# Sensitivity of a condenser microphone with parasitic capacitance

A condenser microphone converts a pressure $p$ into a voltage $v$ by moving one plate of a charged capacitor. A fixed capacitance in parallel with that capacitor enters the sensitivity $S=v/p$ in two ways. It divides the signal voltage, and it lets charge flow on and off the diaphragm, which lowers the diaphragm's stiffness. Both effects are derived below from the stored electrical energy.

## 1. Premises and conventions

1. The diaphragm is a rigid conducting piston of area $A$ and mass $m$, held by a linear spring of stiffness $k$ and a viscous damper of coefficient $b>0$. It stays parallel to a fixed conducting backplate. The spring is relaxed when the gap is $g_0$.
2. The gap has permittivity $\varepsilon_0$ and a uniform field, with no fringing.
3. A constant, lossless parasitic capacitance $C_p\ge 0$ lies in parallel with the gap. It is the sum of the pad, wiring and amplifier input capacitances. The amplifier draws no conduction current.
4. The backplate is grounded. The diaphragm is the sense node, and it is connected through a resistor $R$ to an ideal DC source of voltage $V>0$.
5. The signal $p$ is the uniform pressure on the front of the diaphragm minus that on the back. Positive $p$ pushes the diaphragm toward the backplate. The air exerts no force beyond those represented by $p$ and $b$.
6. Signals are small, so the equations are kept to first order in the departures from the bias point.

The symbol $g$ denotes the **biased gap**, the gap at rest with $V$ applied and $p=0$. The displacement $x$ is measured from that position and is positive toward the backplate. The gap capacitance and its first two derivatives at the bias point are then

$$
C(x)=\frac{\varepsilon_0A}{g-x},\qquad C(0)\equiv C_0=\frac{\varepsilon_0A}{g},\qquad C'(0)=\frac{C_0}{g},\qquad C''(0)=\frac{2C_0}{g^2}. \tag{1}
$$

The total capacitance $C_t$ and the divider ratio $\eta$ are defined by

$$
C_t=C_0+C_p,\qquad \eta=\frac{C_0}{C_0+C_p},\qquad 1-\eta=\frac{C_p}{C_0+C_p}.
$$

The voltage of the sense node is $u=V+v$. Its total charge, on the diaphragm and on $C_p$ together, is $Q=Q_0+q$, where $Q_0$ is the value at the bias point.

## 2. The electrostatic force

The two capacitors share the voltage $u$, so their stored energy is

$$
W(x,Q)=\frac{Q^2}{2\,[C(x)+C_p]}.
$$

Let $F$ be the electrostatic force on the diaphragm, positive toward the backplate. Adding a charge $dQ$ supplies the energy $u\,dQ$, and a displacement $dx$ takes the work $F\,dx$ out of the field. Conservation of energy gives $dW=u\,dQ-F\,dx$. The two partial derivatives of $W$ are therefore

$$
u=\frac{\partial W}{\partial Q}=\frac{Q}{C(x)+C_p},\qquad
F=-\frac{\partial W}{\partial x}=\frac{Q^2\,C'(x)}{2\,[C(x)+C_p]^2}=\frac12u^2C'(x). \tag{2}
$$

These relations connect the instantaneous values of $x$, $Q$, $u$ and $F$, so they hold whether or not current flows in the resistor.

A second form of the force uses the charge on the diaphragm alone, $Q_d=C(x)\,u$. Equation (1) gives $C'=C^2/(\varepsilon_0A)$, and inserting this in (2) yields

$$
F=\frac{Q_d^2}{2\varepsilon_0A}. \tag{3}
$$

The gap does not appear in (3). The force changes when the charge on the diaphragm changes, and it stays constant when that charge stays constant.

## 3. The bias point

At rest no current flows through $R$, so $u=V$ and $Q_0=C_tV$. The spring is stretched by $g_0-g$ and balances the force (2):

$$
k\,(g_0-g)=F_0=\frac{C_0V^2}{2g}=\frac{\varepsilon_0AV^2}{2g^2}. \tag{4}
$$

The parasitic capacitance is absent from (4). At a given supply voltage, $g$ and $C_0$ are thus independent of $C_p$.

Solving (4) for the voltage gives $V^2=2k\,g^2(g_0-g)/(\varepsilon_0A)$. The right side vanishes at $g=0$ and at $g=g_0$. Its derivative with respect to $g$ is proportional to $g\,(2g_0-3g)$, so it has a single maximum between them, at $g=2g_0/3$. The voltage at this maximum is the pull-in voltage,

$$
V_{PI}=\sqrt{\frac{8k\,g_0^3}{27\,\varepsilon_0A}}. \tag{5}
$$

Above $V_{PI}$ there is no equilibrium with an open gap. Below it there are two, one on each side of $2g_0/3$.

To distinguish them, define the electrostatic stiffness $k_e$ as the gradient of the force at constant voltage. From (1) and (2),

$$
k_e=\left.\frac{\partial F}{\partial x}\right|_{u}=\frac12V^2C''(0)=\frac{C_0V^2}{g^2}. \tag{6}
$$

The force grows as the gap closes, so this gradient is subtracted from the spring stiffness. Comparison with (4) shows that $F_0=k_eg/2$, and hence that $k_e=2k\,(g_0-g)/g$. The net stiffness at constant voltage is

$$
k_V=k-k_e=k\,\frac{3g-2g_0}{g}. \tag{7}
$$

It is positive for the equilibrium with $g>2g_0/3$ and negative for the other. Section 6 shows that the first is stable and the second unstable. The bias point is taken to be the first, with $V<V_{PI}$ and $k_V>0$.

## 4. Sensitivity at fixed total charge

Two further premises apply in this section. The pressure varies fast enough that the resistor passes no charge during a cycle, so $Q=Q_0$. It also varies slowly enough that inertia and damping drop out of the force balance. Section 6 turns both premises into conditions on the frequency.

The diaphragm position and the node voltage then obey

$$
k\,(g_0-g+x)=Ap+F(x,Q_0),\qquad u=\frac{Q_0}{C(x)+C_p}. \tag{8}
$$

**Voltage per displacement.** Differentiate the second equation at $x=0$ and use $Q_0=C_tV$:

$$
v=-\frac{Q_0\,C'(0)}{C_t^2}\,x=-\frac{V}{C_t}\,\frac{C_0}{g}\,x=-\eta\,\frac{V}{g}\,x. \tag{9}
$$

The signal is the bias field $V/g$ times the displacement, reduced by the divider ratio. The sign is negative because closing the gap raises the capacitance, which lowers the voltage at fixed charge.

**Force per displacement.** In $F=\tfrac12u^2C'(x)$ both factors now depend on $x$. The product rule gives

$$
\left.\frac{\partial F}{\partial x}\right|_{Q}=\frac12V^2C''(0)+V\,C'(0)\left.\frac{\partial u}{\partial x}\right|_{Q}.
$$

The first term is $k_e$, by (6). By (9), the second is $(C_0V/g)(-\eta V/g)=-\eta k_e$. The falling voltage therefore cancels the fraction $\eta$ of the constant-voltage gradient and leaves

$$
\left.\frac{\partial F}{\partial x}\right|_{Q}=(1-\eta)\,k_e=\frac{C_0V^2}{g^2}\,\frac{C_p}{C_0+C_p}. \tag{10}
$$

**Displacement per pressure.** Expand the force in (8) as $F_0+(1-\eta)k_ex$ and subtract the bias condition (4). What remains is $kx=Ap+(1-\eta)k_ex$. Collecting the terms in $x$ gives

$$
x=\frac{Ap}{k_{\mathrm{eff}}},\qquad
\boxed{\,k_{\mathrm{eff}}=k-\frac{C_0V^2}{g^2}\,\frac{C_p}{C_0+C_p}\,} \tag{11}
$$

The same stiffness can be written $k_{\mathrm{eff}}=k_V+\eta k_e$. Since $0<\eta\le1$, it satisfies $k_V<k_{\mathrm{eff}}\le k$, and it is positive at the chosen bias point.

**Sensitivity.** Inserting (11) in (9) gives the result:

$$
\boxed{\,S=\frac vp=-\frac{AV}{g}\,\frac{C_0}{C_0+C_p}\,\frac{1}{k_{\mathrm{eff}}}\,} \tag{12}
$$

Its magnitude is the product of the displacement per pressure $A/k_{\mathrm{eff}}$, the bias field $V/g$ and the divider ratio $\eta$. Both $g$ and $C_0$ are the values under bias, found from (4).

## 5. Consequences

### Softening comes from charge exchange

At fixed total charge, the diaphragm gains whatever the parasitic capacitance loses. With (9), the gain is $\delta Q_d=-C_pv=C_p\,\eta Vx/g$. Dividing by the bias value $Q_d=C_0V$ gives

$$
\frac{\delta Q_d}{Q_d}=(1-\eta)\,\frac xg .
$$

By (3) the force is proportional to $Q_d^2$, so it changes by $2F_0(1-\eta)\,x/g$. With $F_0=k_eg/2$ this equals $(1-\eta)k_ex$, which reproduces (10).

When $C_p=0$ the diaphragm has no capacitor to exchange charge with. Then $Q_d=Q_0$ at every displacement, the force (3) is constant, and the electrostatic softening vanishes. The stiffness is $k$, and the sensitivity takes its unloaded value

$$
S_0=-\frac{AV}{gk}. \tag{13}
$$

In the opposite limit $C_p/C_0\to\infty$, the parasitic capacitance holds the node voltage constant. The stiffness tends to $k_V$ and the signal tends to zero.

### Softening does not make up for the divider

The ratio of (12) to (13) is $S/S_0=\eta\,k/k_{\mathrm{eff}}$. Raising $C_p$ lowers the factor $\eta$ but raises the factor $k/k_{\mathrm{eff}}$. To find the net effect, multiply out the denominator of (12):

$$
C_t\,k_{\mathrm{eff}}=k\,(C_0+C_p)-k_eC_p=kC_0+k_VC_p .
$$

It follows that $S/S_0=kC_0/(kC_0+k_VC_p)$. Dividing numerator and denominator by $k_V$ gives

$$
S=S_0\,\frac{C_m}{C_m+C_p},\qquad C_m=C_0\,\frac{k}{k_V}. \tag{14}
$$

The microphone thus acts as a voltage source $S_0p$ behind a capacitance $C_m$, which is larger than $C_0$. Neither $S_0$ nor $C_m$ depends on $C_p$. At a given bias, $|S|$ therefore falls monotonically as $C_p$ grows, and it reaches half its unloaded value at $C_p=C_m$.

The capacitance $C_m$ is the slope $dQ_d/dV$ of the static charge–voltage curve with the diaphragm free to move. To show this, define the coupling coefficient

$$
\Gamma=\frac{C_0V}{g},\qquad \Gamma^2=k_eC_0 .
$$

Expanding $Q_d=C(x)u$ and $F=\tfrac12u^2C'(x)$ to first order in independent changes $v$ and $x$ gives

$$
\delta Q_d=C_0v+\Gamma x,\qquad \delta F=\Gamma v+k_ex. \tag{15}
$$

At $p=0$ the static balance $kx=\delta F$ gives $x=\Gamma v/k_V$. Hence $\delta Q_d/v=C_0+\Gamma^2/k_V=C_0(1+k_e/k_V)=C_m$.

For $C_p>0$, the estimate $\eta S_0$, which includes the divider and omits the softening, is too small in magnitude by the factor $k_{\mathrm{eff}}/k$. Together with (14), this brackets the sensitivity:

$$
\eta\,|S_0|<|S|<|S_0|. \tag{16}
$$

### Pull-in bounds the sensitivity

Raising $V$ reduces $g$ on the branch $g>2g_0/3$. This raises $V/g$ and $C_0$, and by (7) it lowers $k_V$. Both $|S_0|$ and $C_m$ then grow, so by (14) $|S|$ increases with the bias. As $V\to V_{PI}$, $k_V$ tends to zero and $C_m$ diverges, so $S/S_0\to1$ for any finite $C_p$. Putting $g=2g_0/3$ and (5) into (13) gives the upper bound

$$
|S|<S_{\max}=\frac{3AV_{PI}}{2kg_0}=\sqrt{\frac{2Ag_0}{3\varepsilon_0k}}. \tag{17}
$$

This bound is independent of $C_p$, and it is approached as the bias point reaches pull-in.

## 6. Stability and the frequency range of the result

Now drop the two premises of Section 4 and restore the resistor, the mass and the damper. The current into the node is $(V-u)/R$, so $\dot q=-v/R$. Adding the charge $C_pv$ on the parasitic capacitance to (15) gives $q=C_tv+\Gamma x$. Newton's second law reads $m\ddot x+b\dot x+kx=Ap+\delta F$.

For signals proportional to $e^{st}$, with $s=i\omega$ for a tone of angular frequency $\omega$, these equations become

$$
(ms^2+bs+k_V)\,x-\Gamma v=Ap,\qquad s\,\Gamma x+\left(sC_t+\frac1R\right)v=0. \tag{18}
$$

With the time constant $\tau=RC_t$, the second equation gives

$$
x=-\frac{C_t}{\Gamma}\,\frac{1+s\tau}{s\tau}\,v .
$$

Substitute this in the first equation, multiply by $-\Gamma s\tau/C_t$ and use $\Gamma^2/C_t=\eta k_e$. The result is

$$
\frac vp=-\frac{\Gamma A}{C_t}\,\frac{s\tau}{D(s)},\qquad D(s)=(1+s\tau)(ms^2+bs+k_V)+\eta k_e\,s\tau .
$$

Since $k_V+\eta k_e=k_{\mathrm{eff}}$, the denominator expands to

$$
D(s)=m\tau\,s^3+(m+b\tau)\,s^2+(b+k_{\mathrm{eff}}\tau)\,s+k_V. \tag{19}
$$

**Stability.** The free motions of the system have exponents $s$ that are the roots of $D$. By the Routh–Hurwitz criterion, all roots of a cubic $a_3s^3+a_2s^2+a_1s+a_0$ with positive coefficients have negative real parts if $a_2a_1>a_3a_0$. For $k_V>0$ the coefficients of (19) are positive, and

$$
(m+b\tau)(b+k_{\mathrm{eff}}\tau)>m\tau\,k_{\mathrm{eff}}>m\tau\,k_V ,
$$

so the bias point is stable. For $k_V<0$, $D(0)$ is negative while $D$ is positive at large real $s$. A positive real root then exists and the equilibrium is unstable, even if $k_{\mathrm{eff}}>0$. The stability limit is therefore the pull-in voltage (5), for any finite $R$ and $C_p$.

**Frequency range.** Equation (12) can be written $S=-\Gamma A/(C_tk_{\mathrm{eff}})$. Dividing $D(s)$ by $k_{\mathrm{eff}}\,s\tau$ then puts the response in the form

$$
\frac vp=\frac{S}{1+\Delta(s)},\qquad
\Delta(s)=\frac{\omega_c}{s}+\left(1+\frac{1}{s\tau}\right)\frac{ms^2+bs}{k_{\mathrm{eff}}}, \tag{20}
$$

where

$$
\omega_c=\frac{k_V}{k_{\mathrm{eff}}\,\tau}=\frac{1}{R\,(C_m+C_p)}. \tag{21}
$$

The last equality uses $C_tk_{\mathrm{eff}}=k_V(C_m+C_p)$ from Section 5. With the mass and damping terms removed, (20) is the high-pass response $S\,s/(s+\omega_c)$, whose corner is $\omega_c$.

Because $k_V<k_{\mathrm{eff}}$, the corner lies below $1/\tau$. Every term of $\Delta$ is then small compared with unity when

$$
\omega\gg\frac1\tau,\qquad \omega\ll\omega_0=\sqrt{\frac{k_{\mathrm{eff}}}{m}},\qquad \omega\ll\frac{k_{\mathrm{eff}}}{b}. \tag{22}
$$

The first condition is the premise of fixed charge, since $\dot q=-v/R$ gives $|q|/(C_t|v|)=1/(\omega\tau)$. The other two are the premise that inertia and damping drop out. Equation (12) holds under premises 1 to 6, for $V<V_{PI}$, in the band (22).

## 7. Illustration: a silicon nitride diaphragm with a large pad

All dimensions, material parameters and circuit elements in this section are assumed round values, and the results are those of the model.

**Diaphragm.** Take a circular silicon nitride diaphragm, fixed at its rim, with an assumed radius $a$ = 400 µm and thickness $t_d$ = 0.5 µm. Its assumed tensile stress is $\sigma$ = 20 MPa and its assumed density is $\rho$ = 3000 kg/m³. A conducting film on the side facing the backplate forms the electrode, and its mass and tension are counted in these values.

To assign piston parameters, treat the diaphragm as a membrane with tension $T=\sigma t_d$ and no bending stiffness. The membrane equation $T\nabla^2w=-p$, with $w=0$ at the rim, gives the deflection at radius $r$ and its mean over the area:

$$
w(r)=\frac{p\,(a^2-r^2)}{4T},\qquad \bar w=\frac{2}{a^2}\int_0^a w\,r\,dr=\frac{pa^2}{8T}.
$$

Define the piston to have the area $A=\pi a^2$ and to sweep the same volume, so that its displacement is $\bar w$. Its stiffness is then $k=Ap/\bar w=8\pi T$. The area mean of $w^2$ is $\tfrac43\bar w^2$, so equal kinetic energy for this shape requires $m=\tfrac43\rho At_d$. The values are $A$ = 0.503 mm², $k$ = 251 N/m and $m$ = 1.01 × 10⁻⁹ kg. The rest of the calculation treats this piston, with the uniform gap of premise 2.

**Bias point.** With an assumed unbiased gap $g_0$ = 2 µm, equation (5) gives $V_{PI}$ = 11.6 V. At a bias of $V$ = 10 V, the stable root of (4) is $g$ = 1.69 µm, and $C_0$ = 2.63 pF. Equations (6), (7) and (14) give $k_e$ = 92.2 N/m, $k_V$ = 159 N/m and $C_m$ = 4.16 pF. The unloaded sensitivity (13) has the magnitude 11.8 mV/Pa, and the bound (17) is 17.4 mV/Pa.

**Parasitic capacitance.** The pad is a square of assumed side $L$ = 300 µm. It lies over a grounded conducting substrate, on a dielectric of assumed thickness $d$ = 0.5 µm and assumed relative permittivity $\varepsilon_r$ = 4. As a parallel-plate capacitor it contributes $\varepsilon_r\varepsilon_0L^2/d$ = 6.38 pF. An assumed 0.5 pF for the amplifier and wiring brings the total to $C_p$ = 6.88 pF.

**Sensitivity.** The divider ratio is $\eta$ = 0.277, and (11) gives $k_{\mathrm{eff}}$ = 185 N/m. A pressure of 1 Pa moves the piston by 2.72 nm. Equation (12) gives

**$|S|$ = 4.46 mV/Pa,**

which is a level $20\log_{10}|S|$ of -47.0 dB relative to 1 V/Pa. Compared with the unloaded microphone, the divider costs 11.2 dB and the softening returns 2.7 dB. The estimate $\eta|S_0|$ is low by 27 %.

**Check of the premises.** Solving (8) without linearisation at $p$ = ±1 Pa gives voltage changes of −4.469 mV and 4.453 mV. The slope between these two points agrees with (12) to better than one part in $10^4$.

For the frequency range, assume $R$ = 10¹⁰ Ω and $b$ = 0.0005 N s/m. The lower limit in (22) corresponds to a frequency $\omega/2\pi$ of 1.67 Hz, and the two upper limits to 68.2 kHz and 58.8 kHz. At 1 kHz, the magnitude of the full response (20) is 1.00007 times $|S|$, so the fixed-charge result gives the magnitude there to better than one part in $10^3$.

**Effect of the pad.** The table compares this design with the same diaphragm at the same bias in two other cases. One has the pad dielectric thickened to an assumed 2 µm, and the other has no parasitic capacitance.

| Quantity | Original pad | Thicker dielectric | No parasitic capacitance |
|---|---|---|---|
| $C_p$ (pF) | 6.88 | 2.09 | 0 |
| $\eta$ | 0.277 | 0.557 | 1 |
| $k_{\mathrm{eff}}$ (N/m) | 185 | 210 | 251 |
| Divider estimate $\eta\lvert S_0\rvert$ (mV/Pa) | 3.28 | 6.59 | 11.8 |
| Sensitivity $\lvert S\rvert$ (mV/Pa) | 4.46 | 7.87 | 11.8 |
| Corner $\omega_c/2\pi$ (Hz) | 1.44 | 2.55 | 3.83 |

Thickening the dielectric multiplies the divider ratio by 2.01. It multiplies the sensitivity by the smaller factor 1.76, because reducing $C_p$ also removes part of the electrostatic softening.

The bracket (16) places $|S|$ between the divider estimate $\eta|S_0|$ and the unloaded value $|S_0|$, and the figure shows all three against $C_p$ for this diaphragm at the fixed bias of 10 V. Softening keeps $|S|$ above the divider estimate for every $C_p>0$, yet $|S|$ still falls monotonically and reaches half of $|S_0|$ at $C_p=C_m$ = 4.16 pF. The vertical lines mark the two pads, with $|S|$ = 7.87 mV/Pa for the thicker dielectric and 4.46 mV/Pa for the original.

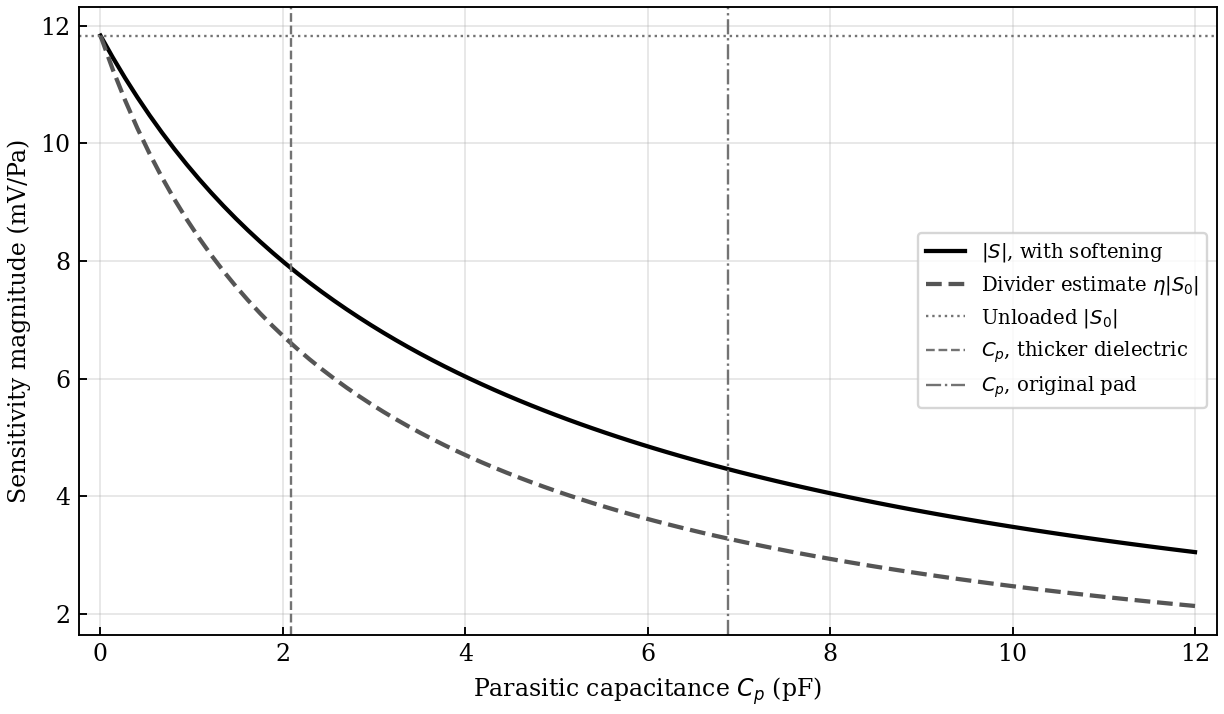

